# Misfit dislocation spacing at a CoFe/MgO interface: limits and scaling

## Premises and result

A body-centred cubic (bcc) electrode lies on a rock-salt barrier, both with (001) surfaces, with electrode [110] parallel to barrier [100]. This is a model of bcc CoFe on MgO. Its cubic lattice parameters are assumed: $a_1=$ 2.85 Å for the electrode and $a_2=$ 4.20 Å for the barrier. All numbers below that follow from them belong to the model.

Along barrier [100], the electrode (110) planes face the barrier (200) planes. Their spacings are

$$d_1=\frac{a_1}{\sqrt2},\qquad d_2=\frac{a_2}{2},$$

or 2.015 Å and 2.100 Å.

Let both layers be fully relaxed, so that each keeps its own spacing up to the interface on average. Let each misfit dislocation end one plane of the matched set, while every other plane continues across the interface. A length $L$ holds on average $L/d_1$ electrode planes and $L/d_2$ barrier planes. The difference is the number of planes that end, and hence the number of dislocations, $L/D$:

$$\frac1D=\left|\frac1{d_1}-\frac1{d_2}\right|\quad\Rightarrow\quad D=\frac{d_1d_2}{|d_1-d_2|}.$$

For the model, $D=$ 4.99 nm. This is a mean, so $D$ need not be a whole multiple of either spacing.

### From crossings to the network

$D$ is the mean distance between dislocations met along barrier [100]. The distance between parallel lines follows from the Burgers vectors. Take a square network of edge dislocations with Burgers vectors $a_1[100]$ and $a_1[010]$, in electrode axes. Each line is perpendicular to its own Burgers vector. The number of (110) planes that a line ends is the product of the reciprocal vector $(1,1,0)/a_1$ with its Burgers vector, which is 1 for both families. The counting premise is therefore met.

A path along electrode [110] crosses both families at an angle $\pi/4$ to their normals. If $S$ is the perpendicular spacing within one family, the path meets $2\cos(\pi/4)/S=\sqrt2/S$ lines per unit length. Setting this equal to $1/D$ gives

$$S=\sqrt2\,D,$$

which is 7.06 nm here.

The same $S$ follows along electrode [100], where electrode (200) planes of spacing $a_1/2$ face barrier (220) planes of spacing $a_2/(2\sqrt2)$. There one dislocation ends two planes, so the plane-counting formula has to be multiplied by 2. In general, if each dislocation ends $n$ planes, the spacing is $n\,d_1d_2/|d_1-d_2|$.

## Dimensional analysis

The relaxed problem contains three lengths, $D$, $d_1$ and $d_2$. They form two independent ratios, so with $r=d_1/d_2$

$$\frac{D}{d_2}=\Phi(r),\qquad \Phi(r)=\frac{r}{|1-r|}.$$

Dimensional analysis supplies the first equation, and plane counting supplies the function. Two consequences follow:

- Multiplying both plane spacings by one factor multiplies $D$ by that factor.
- Exchanging the two layers leaves $D$ unchanged.

From here on the electrode has the finer planes, $d_1<d_2$, unless stated otherwise. The misfit is defined relative to the electrode:

$$f=\frac{d_2-d_1}{d_1}>0,\qquad D=\frac{d_2}{f}.$$

The model has $f=$ 4.21 %. The numerator is the barrier spacing although the denominator of $f$ is the electrode spacing. Writing $d_1/f$ instead would make the result too small by $(d_2-d_1)/f=d_1$, one electrode plane spacing.

## The plane spacings

### Close match

Let $\Delta=d_2-d_1$ and $\bar d=(d_1+d_2)/2$. Since $d_1d_2=\bar d^2-\Delta^2/4$,

$$D=\frac{\bar d^2}{\Delta}-\frac{\Delta}{4}.$$

For $\Delta\ll\bar d$ the spacing grows as $1/\Delta$. The correction, relative to the leading term, is $-\Delta^2/(4\bar d^2)$. In the model the term $\Delta/4$ is 0.0212 Å, a fraction 4.24 × 10⁻⁴ of the leading term.

Using one layer's spacing in place of the mean costs more. The estimate $d_2^2/\Delta$ exceeds $D$ by $d_2$, and $d_1^2/\Delta$ falls short of it by $d_1$. The mean spacing removes this first-order error.

### Strong mismatch

For $r\ll1$,

$$D=\frac{d_1}{1-r}=d_1\left(1+r+r^2+\cdots\right).$$

The spacing tends to that of the finer planes, because nearly every one of them ends at the interface. For $r\gg1$, exchanging the layers gives $D=d_2(1+1/r+\cdots)$.

### The crossover

The fraction of electrode planes that end is $d_1/D=1-r$. It equals one half at $r=1/2$, where $D=d_2$. Above this ratio most electrode planes continue into the barrier. Below it most of them end. The exchanged crossover is at $r=2$. The model has $r=$ 0.960, so a fraction 0.0404 of its electrode planes end, and it lies on the close-match side.

## Changing one lattice

Small changes of the spacings act on $D$ through its logarithmic derivatives:

$$\frac{\partial\ln D}{\partial\ln d_1}=\frac{d_2}{d_2-d_1}=\frac{D}{d_1},\qquad
\frac{\partial\ln D}{\partial\ln d_2}=-\frac{d_1}{d_2-d_1}=-\frac{D}{d_2}.$$

Their sum is 1, as the scaling with a common factor requires. In the model they are 24.8 and −23.8. A relative error in one lattice parameter is therefore amplified by these factors, whereas a common relative expansion of both layers passes into $D$ unamplified.

For a finite change, let the relaxed electrode spacing become $d_1(1+\eta)$ at fixed $d_2$. Substitution gives

$$D_\eta=D\,\frac{1+\eta}{|1-\eta/f|}.$$

The regimes are set by $|\eta|/f$:

- **Small change, $|\eta|\ll f$.** Expansion gives $D_\eta\simeq D[1+(1+1/f)\eta]$.
- **Matching, $\eta\to f$.** The denominator vanishes and the spacing diverges. Beyond this point the barrier has the finer planes, and the extra planes lie there.
- **Large change, $|\eta|\gg f$.** The spacing becomes $D_\eta\simeq d_2(1+\eta)(1+f/\eta)/|\eta|$. The leading factor no longer contains the original misfit.

The crossover is at $|\eta|=f$. For an electrode expansion of 0.5 %, the full formula gives $D_\eta=$ 5.70 nm, and the linear one gives 5.61 nm.

## Incomplete relaxation

Now let the electrode keep a tensile in-plane strain $\varepsilon$, equal in both directions, on a relaxed barrier. Define the relaxed fraction $\rho=1-\varepsilon/f$. Then $\rho=0$ is a coherent interface and $\rho=1$ a fully relaxed one. The electrode spacing is $d_1(1+\varepsilon)$, and the plane count gives

$$D_\rho=D\,\frac{1+f(1-\rho)}{\rho}.$$

Near full relaxation,

$$D_\rho\simeq D\left[1+(1+f)(1-\rho)\right].$$

Near coherence it is useful to rearrange the formula. With $Df=d_2$,

$$D_\rho=\frac{(1+f)D}{\rho}-d_2.$$

The first term diverges as $1/\rho$, and the correction is one barrier plane spacing. The point where the spacing is twice its relaxed value marks the crossover:

$$\rho_{2}=\frac{1+f}{2+f},$$

which is 0.510 in the model.

## Electrode thickness

A minimal energy model links $\rho$ to the electrode thickness $t$. Its premises are:

- The barrier is held relaxed, and the electrode strain is uniform and equal in both in-plane directions.
- The electrode has an assumed biaxial modulus $M=$ 200 GPa, defined by in-plane stress $=M\varepsilon$.
- Each dislocation has an assumed energy per length $\tau=$ 1 eV/Å, independent of $t$ and of the other lines.
- The network is free to reach its energy minimum, and the line density is kept to first order in the strains.

Two new quantities, $\tau$ and $M$, enter through $\tau/M$, which has the dimension of an area. Together with $t$ it gives the dimensionless group $\tau/(Md_2t)$, which compares line energy with elastic energy.

The elastic energy per area is $Mt\varepsilon^2$, from two equal in-plane stresses. Two families of lines give a line length $2/S_\varepsilon$ per area. To first order, $1/S_\varepsilon=(f-\varepsilon)/(\sqrt2\,d_2)$. Hence

$$u(\varepsilon)=Mt\varepsilon^2+\frac{2\tau(f-\varepsilon)}{\sqrt2\,d_2},\qquad 0\le\varepsilon\le f.$$

Setting $du/d\varepsilon=0$ gives

$$\varepsilon=\frac{\tau}{\sqrt2\,Md_2t}=f\,\frac{t_c}{t},\qquad t_c=\frac{\tau}{\sqrt2\,Md_2f}.$$

The second derivative $2Mt$ is positive, so this is the minimum when $t>t_c$. For $t\le t_c$ the energy falls all the way to $\varepsilon=f$, and the interface is coherent. For $t>t_c$ the relaxed fraction is $\rho=1-t_c/t$, and to leading order in $f$

$$D_t=\frac{D}{1-t_c/t}.$$

For a thick electrode $D_t\simeq D(1+t_c/t)$. Just above $t_c$, $D_t\simeq Dt_c/(t-t_c)$. The plateau $D$ and this divergent form meet at $t=2t_c$, where $D_t=2D$.

Electrode thickness $t$ is varied in the figure, with $M=$ 200 GPa, $\tau=$ 1 eV/Å and the lattice parameters of the model held fixed. The spacing $D_t$ follows the divergent form just above $t_c$ and flattens towards the plateau $D$ for thick electrodes. At the marked thickness $2t_c$ the two limiting forms cross, and $D_t$ is twice their common value.

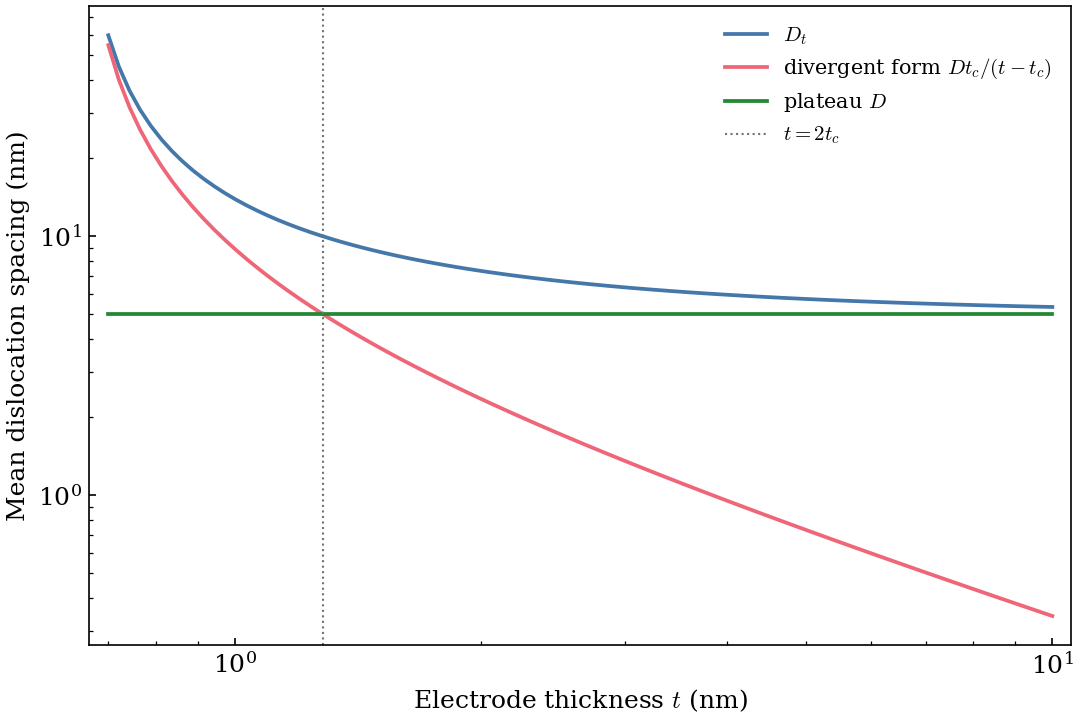

With the assumed parameters, $t_c=$ 0.641 nm, or 4.5 electrode (001) layer spacings $a_1/2$. An electrode of thickness 5 nm then has $D_t=$ 5.73 nm, compared with the fully relaxed 4.99 nm.

## Junction width

Cut a square pillar of side $w$ from the fully relaxed interface, with edges along electrode [100] and [010]. Let each family be periodic with spacing $S$, and let its offset from the pillar edge be uniformly distributed and independent of the other family. The new dimensionless group is $w/S$.

The mean number of lines per family is $w/S$. Each line has length $w$, so the two families have a mean total length

$$\ell=\frac{2w^2}{S}.$$

**Wide pillar, $w\gg S$.** The number of lines in a family differs from its mean by less than 1, so its relative deviation is below $S/w$. For $w=$ 40 nm, the mean is 5.66 lines per family and $\ell=$ 453 nm.

**Narrow pillar, $w<S$.** A family contributes one line with probability $w/S$ and none otherwise. The probability that the pillar contains no misfit dislocation is

$$P_0=\left(1-\frac wS\right)^2=1-\frac{2w}{S}+\frac{w^2}{S^2}.$$

For $w=$ 5 nm, $P_0=$ 0.0853. The crossover is $w=S$: from this width upward, every pillar contains at least one line of each family.

## Crossovers at a glance

| Parameter | Crossover | Value in the model | Change across it |
|---|---|---|---|
| Spacing ratio $r$ | $r=1/2$ | $r=$ 0.960 | most finer planes end below it, continue above it |
| Electrode expansion $\eta$ | $\eta=f$ | 4.21 % | extra planes move from electrode to barrier |
| Relaxed fraction $\rho$ | $(1+f)/(2+f)$ | 0.510 | spacing passes twice its relaxed value |
| Electrode thickness $t$ | $2t_c$ | 1.28 nm | divergent form gives way to the plateau |
| Pillar width $w$ | $S=\sqrt2\,D$ | 7.06 nm | dislocation-free pillars cease to occur |